Dear colleague,

At given temperature $T$ and chemical potential $\mu$, the interaction lowers the pressure of a plasma of photons and massless electrons and positrons. To first order in the fine-structure constant $\alpha=e^2/4\pi$ the change is
\begin{equation}\label{result}
P_2=-\frac{e^2}{288}\left(5T^4+\frac{18\mu^2T^2}{\pi^2}+\frac{9\mu^4}{\pi^4}\right).
\end{equation}
I derive this here from the action of QED, so that you can follow each sign and factor through to the numbers for a neutral pair plasma.

\textbf{Premises.} I set $\hbar=c=k_B=1$ and use Heaviside--Lorentz units, so that a pressure has the dimension of the fourth power of an energy. The result rests on four premises.

First, the system consists of the photon field and one Dirac field of zero mass. I call its particles electrons, its antiparticles positrons, and both together leptons.

Second, the system is in equilibrium in a volume $V$ that tends to infinity. The number $N$ of electrons minus the number of positrons is conserved, and with the Hamiltonian $H$ the partition function and the pressure are
\begin{equation}\label{Z}
Z=\mathrm{Tr}\,\exp\left(-\frac{H-\mu N}{T}\right),\qquad P=\frac{T}{V}\ln Z .
\end{equation}
Electrons thus have chemical potential $\mu$, positrons $-\mu$ and photons zero. The pressure is counted from that of the vacuum. I take $T>0$ and understand zero temperature as the limit $T\to0$.

Third, the system is electrically neutral. If the leptons carry a net charge, a uniform, inert background cancels it, and the pressure of that background is not counted. In the formulas this means that the uniform component of the scalar potential, which couples to the total charge, is left out.

Fourth, the pressure is expanded in powers of $e$ and kept through order $e^2$, so that $P=P_0+P_2$. Divergent integrals are defined by dimensional regularisation. Space is given $d$ dimensions, $d$ is continued to 3 at the end, integration momenta may be shifted, and the integral of a pure power of the momentum is zero.

\textbf{The thermal integrals.} The Bose and Fermi functions are
\begin{equation}
n_B(x)=\frac{1}{\exp(x/T)-1},\qquad n_F(x)=\frac{1}{\exp(x/T)+1},
\end{equation}
and the second obeys $n_F(x)+n_F(-x)=1$. At momentum $q$ the occupation of a photon mode is $n_B(q)$, that of an electron mode $n_F(q-\mu)$ and that of a positron mode $n_F(q+\mu)$. Expand $n_B(q)$ and $n_F(q)$ in powers of $\exp(-q/T)$ and integrate term by term. With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$ you find
\begin{equation}\label{bose}
\int_0^\infty q\,n_B\,dq=\frac{\pi^2T^2}{6},\qquad \int_0^\infty q^3n_B\,dq=\frac{\pi^4T^4}{15},
\end{equation}
\begin{equation}\label{fermi}
\int_0^\infty q\,n_F\,dq=\frac{\pi^2T^2}{12},\qquad \int_0^\infty q^3n_F\,dq=\frac{7\pi^4T^4}{120}.
\end{equation}
At nonzero $\mu$ we need the sums of the electron and positron moments,
\begin{equation}
W_j(\mu)=\int_0^\infty q^j\left[n_F(q-\mu)+n_F(q+\mu)\right]dq ,
\end{equation}
for $j=1$ and $j=3$. Acting on the bracket, two derivatives with respect to $\mu$ equal two derivatives with respect to $q$. Two integrations by parts therefore give
\begin{equation}
W_1''=n_F(-\mu)+n_F(\mu)=1,\qquad W_3''=6W_1 ,
\end{equation}
where the first value is the boundary term at $q=0$. Both functions are even in $\mu$, so their slopes vanish at $\mu=0$, and their values there are twice the integrals (\ref{fermi}). Integrating twice in $\mu$, we obtain for any ratio $\mu/T$
\begin{equation}\label{W}
W_1=\frac{\pi^2T^2}{6}+\frac{\mu^2}{2},\qquad W_3=\frac{7\pi^4T^4}{60}+\frac{\pi^2\mu^2T^2}{2}+\frac{\mu^4}{4}.
\end{equation}
The correction $P_2$ will be built from two phase-space integrals, which follow from (\ref{bose}) and (\ref{W}):
\begin{equation}\label{JB}
J_B=\int\frac{d^3q}{(2\pi)^3}\,\frac{n_B(q)}{q}=\frac{T^2}{12},
\end{equation}
\begin{equation}\label{JF}
J_F=\int\frac{d^3q}{(2\pi)^3}\,\frac{n_F(q-\mu)+n_F(q+\mu)}{2q}=\frac{W_1}{4\pi^2}=\frac{T^2}{24}+\frac{\mu^2}{8\pi^2}.
\end{equation}

\textbf{The ideal gas.} For $e=0$ the modes are independent and $\ln Z$ is a sum over them. The photon has two polarisations, and the electron and positron have two spin states each, so
\begin{equation}\label{modes}
P_0=2T\int\frac{d^3q}{(2\pi)^3}\left[-\ln\left(1-\mathrm{e}^{-q/T}\right)+\sum_\pm\ln\left(1+\mathrm{e}^{-(q\pm\mu)/T}\right)\right].
\end{equation}
One integration by parts turns this into $1/3\pi^2$ times the sum of $W_3$ and the second integral in (\ref{bose}). Hence
\begin{equation}\label{P0}
P_0=\frac{11\pi^2T^4}{180}+\frac{\mu^2T^2}{6}+\frac{\mu^4}{12\pi^2},
\end{equation}
of which the photons supply $\pi^2T^4/45$.

I shall also need the response of (\ref{modes}) to a mass. Replace the energy $q$ of a mode by $E=\sqrt{q^2+m^2}$. The derivative of its term $T\ln Z$ with respect to $E$ is minus its occupation number, and $\partial E/\partial m^2=1/2E$. For a lepton mass $m$ this gives
\begin{equation}\label{mass}
\frac{\partial P_0}{\partial m^2}=-\int\frac{d^3q}{(2\pi)^3}\,\frac{n_F(E-\mu)+n_F(E+\mu)}{E},
\end{equation}
which equals $-2J_F$ at $m=0$. In the same way, a squared mass $m_\gamma^2$ given to the two photon modes changes the pressure by $-m_\gamma^2J_B$ to first order.

\textbf{The Feynman rules.} The trace (\ref{Z}) is a functional integral of $\exp(-S_0-S_I)$ over fields in imaginary time $0\le x_0\le1/T$. The photon field is periodic in $x_0$ and the Dirac field antiperiodic. Indices $a,b$ run from 0 to $d$, repeated indices are summed, and the metric is Euclidean. The Dirac matrices are Hermitian, with $\gamma_a\gamma_b+\gamma_b\gamma_a=2\delta_{ab}$ and $\mathrm{tr}\,1=4$. Writing $\int_x$ for the integral over imaginary time and space, we have
\begin{equation}\label{action}
S_0=\int_x\left[\bar\psi\left(\gamma_a\partial_a-\mu\gamma_0\right)\psi+\frac14F_{ab}F_{ab}+\frac{1}{2\xi}(\partial_aA_a)^2\right],
\end{equation}
\begin{equation}
S_I=ie\int_x\bar\psi\gamma_aA_a\psi .
\end{equation}
Here $F_{ab}=\partial_aA_b-\partial_bA_a$, and $\xi$ labels the covariant gauge. The term in $\mu$ represents $-\mu N$, because $\bar\psi\gamma_0\psi$ is the density of $N$. The Faddeev--Popov determinant of this gauge contains neither the fields nor $e$. It belongs to the free partition function, which we already have from counting modes.

The boundary conditions restrict the frequencies to $2\pi lT$ for photons and $\omega_l=(2l+1)\pi T$ for leptons, with integer $l$. On a lepton mode $\exp(i\omega_lx_0+i\mathbf q\cdot\mathbf x)$ the operator $\partial_0-\mu$ gives $i(\omega_l+i\mu)$. I therefore define the photon and lepton four-momenta as
\begin{equation}\label{momenta}
K=(2\pi lT,\ \mathbf k),\qquad Q=(\omega_l+i\mu,\ \mathbf q),
\end{equation}
and abbreviate
\begin{equation}
\int_K=T\sum_l\int\frac{d^dk}{(2\pi)^d},\qquad \int_Q=T\sum_l\int\frac{d^dq}{(2\pi)^d},\qquad \hat Q=\gamma_aQ_a .
\end{equation}
A second lepton momentum will be called $R$. The anticommutation rule gives $\hat Q\hat Q=Q^2$, where $Q^2=(\omega_l+i\mu)^2+q^2$. This does not vanish for $T>0$: it is positive if $\mu=0$, and has the nonzero imaginary part $2\omega_l\mu$ otherwise. Inverting the quadratic forms in (\ref{action}) gives the lepton and photon propagators,
\begin{equation}\label{prop}
G(Q)=\frac{1}{i\hat Q}=-\frac{i\hat Q}{Q^2},\qquad \Delta_{ab}(K)=\frac{\delta_{ab}}{K^2}-(1-\xi)\frac{K_aK_b}{(K^2)^2}.
\end{equation}

\textbf{The two-loop diagram.} With angle brackets for the average in the free theory, $Z=Z_0\langle\exp(-S_I)\rangle$. The average of $S_I$ vanishes because it is odd in the photon field. The term of order $e^2$ in $\ln Z$ is thus $\frac12\langle S_I^2\rangle$.

By Wick's theorem the two photon fields in $S_I^2$ join into one propagator, and the four Dirac fields can be paired in two ways. In the first, the fields at each vertex close on themselves and give the mean lepton current. This current is uniform. Its spatial part vanishes by isotropy, and its time component couples to the uniform scalar potential, which the third premise removes. The first pairing therefore contributes nothing.

In the second pairing, two lepton lines run between the vertices and form one closed loop. Reordering the anticommuting fields gives a factor $-1$, so that
\begin{equation}
\frac12\langle S_I^2\rangle=-\frac{(ie)^2}{2}\int_x\int_y\Delta_{ab}(x-y)\,\mathrm{tr}\left[\gamma_aG(x-y)\gamma_bG(y-x)\right].
\end{equation}
The integrand depends on $x-y$ alone. One of the two integrations gives $V/T$, which cancels the prefactor in (\ref{Z}), and the other enforces conservation of frequency and momentum at the vertices. In momentum space,
\begin{equation}\label{diagram}
P_2=\frac{e^2}{2}\int_Q\int_R\Delta_{ab}(K)\,\mathrm{tr}\left[\gamma_aG(Q)\gamma_bG(R)\right],\qquad K=Q-R .
\end{equation}
In the difference $Q_0-R_0$ the two terms $i\mu$ cancel, and two odd multiples of $\pi T$ leave an even one. So $K$ is a real photon momentum of the form (\ref{momenta}), and at fixed $R$ we may replace $\int_Q$ by $\int_K$.

Renormalisation adds no term to (\ref{diagram}). The fields are integration variables, so we are free to use the unrenormalised ones. The bare and renormalised values of $e^2$ differ at order $e^4$, which the fourth premise drops. No mass counterterm is needed, because the lepton self-energy of order $e^2$ is built from $\gamma_aG\gamma_b$, a product of three Dirac matrices, which is traceless and so has no part proportional to the unit matrix.

\textbf{The gauge parameter drops out.} The part of (\ref{diagram}) proportional to $1-\xi$ contains the trace of $\hat KG(Q)\hat KG(R)$. From (\ref{prop}), $i\hat K=G(Q)^{-1}-G(R)^{-1}$. Multiplying by $G(Q)$ on the left and $G(R)$ on the right gives the Ward identity
\begin{equation}
G(Q)\,i\hat K\,G(R)=G(R)-G(Q).
\end{equation}
The gauge-dependent part is therefore proportional to
\begin{equation}
\int_K\frac{1}{(K^2)^2}\,\mathrm{tr}\left\{\hat K\int_R\left[G(R)-G(R+K)\right]\right\}.
\end{equation}
Adding $K_0$ maps the set of lepton frequencies onto itself, and the spatial momentum may be shifted by the fourth premise. The two terms of the inner sum-integral are then equal and cancel. Hence $P_2$ is the same for every $\xi$, and I continue with $\xi=1$.

\textbf{The diagram factorises.} In $d+1$ dimensions $\gamma_a\gamma_a=d+1$. Moving one Dirac matrix past $\hat Q$ gives
\begin{equation}
\gamma_a\hat Q\gamma_a=2\hat Q-(d+1)\hat Q=-(d-1)\hat Q .
\end{equation}
We also have $\mathrm{tr}(\hat Q\hat R)=4\,Q\cdot R$, and the two lepton propagators bring a factor $(-i)^2=-1$. The two minus signs cancel, and
\begin{equation}
\mathrm{tr}\left[\gamma_aG(Q)\gamma_aG(R)\right]=\frac{4(d-1)\,Q\cdot R}{Q^2R^2}.
\end{equation}
Squaring $K=Q-R$ gives $2\,Q\cdot R=Q^2+R^2-K^2$. Each of these three terms cancels one of the three denominators in (\ref{diagram}), so that
\begin{equation}\label{three}
P_2=(d-1)e^2\int_Q\int_R\left[\frac{1}{R^2K^2}+\frac{1}{Q^2K^2}-\frac{1}{Q^2R^2}\right].
\end{equation}
In the first term take $R$ and $K$ as the independent momenta, and in the second take $Q$ and $K$. Each of the three terms is then a product of two one-loop sum-integrals:
\begin{equation}\label{factor}
P_2=(d-1)e^2\,I_F\left(2I_B-I_F\right),\qquad I_B=\int_K\frac{1}{K^2},\qquad I_F=\int_Q\frac{1}{Q^2}.
\end{equation}

\textbf{The frequency sums.} The partial-fraction expansions of the hyperbolic cotangent and tangent read, for real nonzero $x$,
\begin{equation}\label{coth}
T\sum_l\frac{x}{(2\pi lT)^2+x^2}=\frac12\coth\frac{x}{2T}=\frac12+n_B(x),
\end{equation}
\begin{equation}\label{tanh}
T\sum_l\frac{x}{\omega_l^2+x^2}=\frac12\tanh\frac{x}{2T}=\frac12-n_F(x).
\end{equation}
The first gives the photon sum directly:
\begin{equation}\label{sumB}
T\sum_l\frac{1}{K^2}=\frac{1+2n_B(k)}{2k}.
\end{equation}
For the lepton sum, split the denominator into its two linear factors,
\begin{equation}
\frac{1}{(\omega_l+i\mu)^2+q^2}=\frac{1}{2q}\left[\frac{1}{q-\mu+i\omega_l}+\frac{1}{q+\mu-i\omega_l}\right].
\end{equation}
The frequencies come in pairs $\pm\omega_l$, and averaging over a pair turns $1/(x\pm i\omega_l)$ into $x/(\omega_l^2+x^2)$. Apply (\ref{tanh}) with $x=q-\mu$ and with $x=q+\mu$. That formula holds for both signs of $x$, so the states with $q<|\mu|$ are included, and
\begin{equation}\label{sumF}
T\sum_l\frac{1}{Q^2}=\frac{1-n_F(q-\mu)-n_F(q+\mu)}{2q}.
\end{equation}

Now integrate (\ref{sumB}) and (\ref{sumF}) over the spatial momentum. The terms with an occupation number converge at $d=3$. At large momentum they fall exponentially, and at small momentum the most singular of them, $n_B(k)/k\simeq T/k^2$, is compensated by the factor $k^2$ in the measure. These terms are the integrals (\ref{JB}) and (\ref{JF}), so
\begin{equation}
I_B=C+J_B,\qquad I_F=C-J_F,\qquad C=\int\frac{d^dq}{(2\pi)^d}\,\frac{1}{2q}.
\end{equation}
The constant $C$ is the integral of a pure power and vanishes by the fourth premise. Neither $I_B$ nor $I_F$ has a pole at $d=3$, and we may put $d-1=2$ in (\ref{factor}).

You can see what the rule $C=0$ removes by keeping $C$ as a symbol for one line:
\begin{equation}\label{withC}
P_2=2e^2C^2+4e^2CJ_B-2e^2J_F\left(2J_B+J_F\right).
\end{equation}
The first term depends on neither $T$ nor $\mu$ and is a pressure of the vacuum. The second has the form $-m_\gamma^2J_B$ found below (\ref{mass}), with $m_\gamma^2=-4e^2C$, and is the effect of a photon mass that would be present in the vacuum as well. The terms in $CJ_F$, which would act as a lepton mass, have cancelled. Setting $C=0$ thus expresses two physical conditions: the vacuum has zero pressure, and the photon in the vacuum is massless.

\textbf{The result.} What remains of (\ref{withC}) is
\begin{equation}\label{split}
P_2=-4e^2J_BJ_F-2e^2J_F^2 .
\end{equation}
The first term contains one photon and one lepton occupation number, and the second contains two lepton occupation numbers. Since $J_B$ and $J_F$ are positive, both terms lower the pressure. Inserting (\ref{JB}) and (\ref{JF}) gives
\begin{equation}\label{part1}
-4e^2J_BJ_F=-\frac{e^2}{288}\left(4T^4+\frac{12\mu^2T^2}{\pi^2}\right),
\end{equation}
\begin{equation}\label{part2}
-2e^2J_F^2=-\frac{e^2}{288}\left(T^4+\frac{6\mu^2T^2}{\pi^2}+\frac{9\mu^4}{\pi^4}\right).
\end{equation}
Their sum is (\ref{result}), as I set out to show. Put $e^2=4\pi\alpha$ and add the ideal gas (\ref{P0}). The two terms that depend on $\mu$ acquire the same factor, and through order $\alpha$
\begin{equation}\label{total}
P=\frac{11\pi^2T^4}{180}\left(1-\frac{25\alpha}{22\pi}\right)+\left(\frac{\mu^2T^2}{6}+\frac{\mu^4}{12\pi^2}\right)\left(1-\frac{3\alpha}{2\pi}\right).
\end{equation}
This holds under the four premises for any ratio $\mu/T$. The relative correction $P_2/P_0$ is a mean of $-25\alpha/22\pi$ and $-3\alpha/2\pi$ with non-negative weights, so it lies between these two values. It takes the first at $\mu=0$. It reaches the second as $T\to0$, where the photon term (\ref{part1}) vanishes and
\begin{equation}\label{cold}
P=\frac{\mu^4}{12\pi^2}\left(1-\frac{3\alpha}{2\pi}\right).
\end{equation}

Dividing the two terms (\ref{part1}) and (\ref{part2}) by the ideal-gas pressure (\ref{P0}) shows how the correction passes between its limits, and the figure plots both ratios and their sum against $\mu/T$ for $1/\alpha=137.036$. The sum $P_2/P_0$ moves only from $-0.264$ per cent at $\mu=0$ to $-0.348$ per cent as $T\to0$. You can see that its origin changes much more: the photon–lepton term dominates in the hot plasma, the two terms are equal at $\mu=\pi T$, and only the lepton–lepton term survives in the cold one.

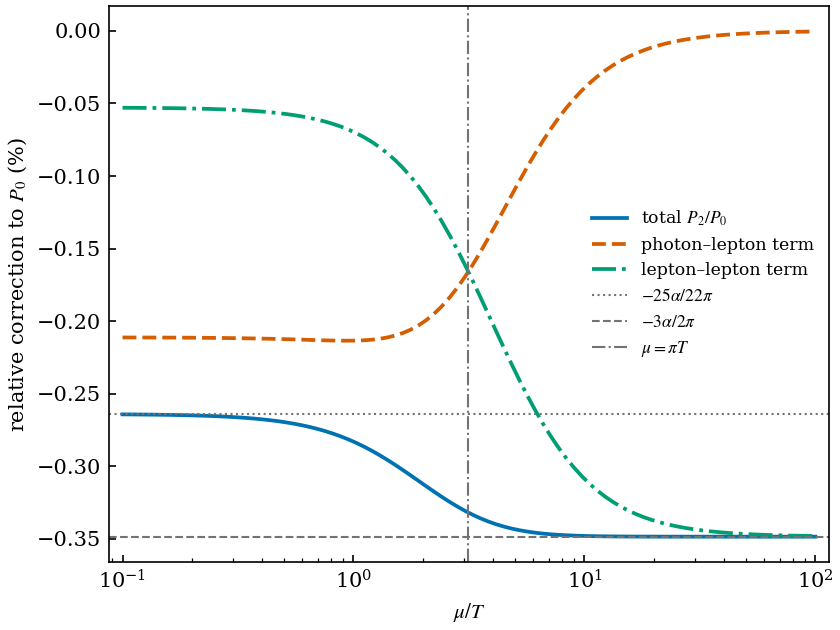

\textbf{What is held fixed.} The net electron density $n=\partial P/\partial\mu$ and the entropy density $s=\partial P/\partial T$ follow from (\ref{total}):
\begin{equation}\label{density}
n=\frac{\mu}{3}\left(T^2+\frac{\mu^2}{\pi^2}\right)\left(1-\frac{3\alpha}{2\pi}\right),
\end{equation}
\begin{equation}
s=\frac{11\pi^2T^3}{45}\left(1-\frac{25\alpha}{22\pi}\right)+\frac{\mu^2T}{3}\left(1-\frac{3\alpha}{2\pi}\right).
\end{equation}
The pressure (\ref{total}) is homogeneous of degree four in $T$ and $\mu$, so Euler's theorem gives $Ts+\mu n=4P$. The energy density is then
\begin{equation}\label{energy}
u=Ts+\mu n-P=3P .
\end{equation}
If you compare the interacting and the ideal gas at equal energy density, you therefore find no change of pressure at order $\alpha$.

At equal $s$ and $n$ the change is positive. Regard $Ts+\mu n-P(T,\mu)$ as a function of $T$ and $\mu$ with $s$ and $n$ fixed. It is stationary at the equilibrium values, by the definitions of $s$ and $n$. The shifts of $T$ and $\mu$ caused by the interaction thus drop out at first order, and $u$ changes by $-P_2$. By (\ref{energy}) the pressure changes by $-P_2/3$.

You can check this directly at $T=0$. Define the Fermi momentum by $n=k_F^3/3\pi^2$, with $n>0$. Solving (\ref{density}) to first order and inserting the solution in (\ref{cold}) gives
\begin{equation}
\mu=k_F\left(1+\frac{\alpha}{2\pi}\right),\qquad P=\frac{k_F^4}{12\pi^2}\left(1+\frac{\alpha}{2\pi}\right).
\end{equation}
The relative change $\alpha/2\pi$ at fixed density is minus one third of the relative change at fixed chemical potential, as the general argument requires.

\textbf{A neutral pair plasma.} Take equal numbers of electrons and positrons, with no background charge, at $T=10$ MeV. Then $n=0$, and (\ref{density}) forces $\mu=0$. To restore ordinary units, keep $T$ as an energy and divide each pressure by $(\hbar c)^3$, with $\hbar c=197.33$ MeV fm. With $1/\alpha=137.036$, the ideal-gas pressure and its correction are
\begin{equation}
P_0=\frac{11\pi^2T^4}{180(\hbar c)^3}=784.98\ \mathrm{eV\,fm^{-3}},
\end{equation}
\begin{equation}
P_2=-\frac{5\pi\alpha T^4}{72(\hbar c)^3}=-2.07\ \mathrm{eV\,fm^{-3}}.
\end{equation}
By (\ref{part1}) and (\ref{part2}), four fifths of the correction come from the photon--lepton term and one fifth from the lepton--lepton term.

The first premise sets the electron mass to zero, whereas its value is $m=0.511$ MeV. Equation (\ref{mass}) bounds the effect of this on the ideal-gas term. Since $n_F(E)/E$ decreases with $E$, and $E>q$ for nonzero mass, the derivative in (\ref{mass}) lies between $-2J_F$ and zero. Integrating over the squared mass at $\mu=0$ gives
\begin{equation}
0<P_0(0)-P_0(m)<\frac{m^2T^2}{12(\hbar c)^3}=0.283\ \mathrm{eV\,fm^{-3}}.
\end{equation}
At this temperature the bound is 14 per cent of $|P_2|$, so the interaction term is larger than the shift that the mass causes in the ideal gas.

For the massless plasma the pressure through order $\alpha$ is $P=782.91\ \mathrm{eV\,fm^{-3}}$, which is 0.264 per cent below the ideal-gas value. If you inferred the temperature from this pressure with the ideal-gas law, you would obtain $T(P/P_0)^{1/4}$, which is 6.6 keV below the true 10 MeV.

With best regards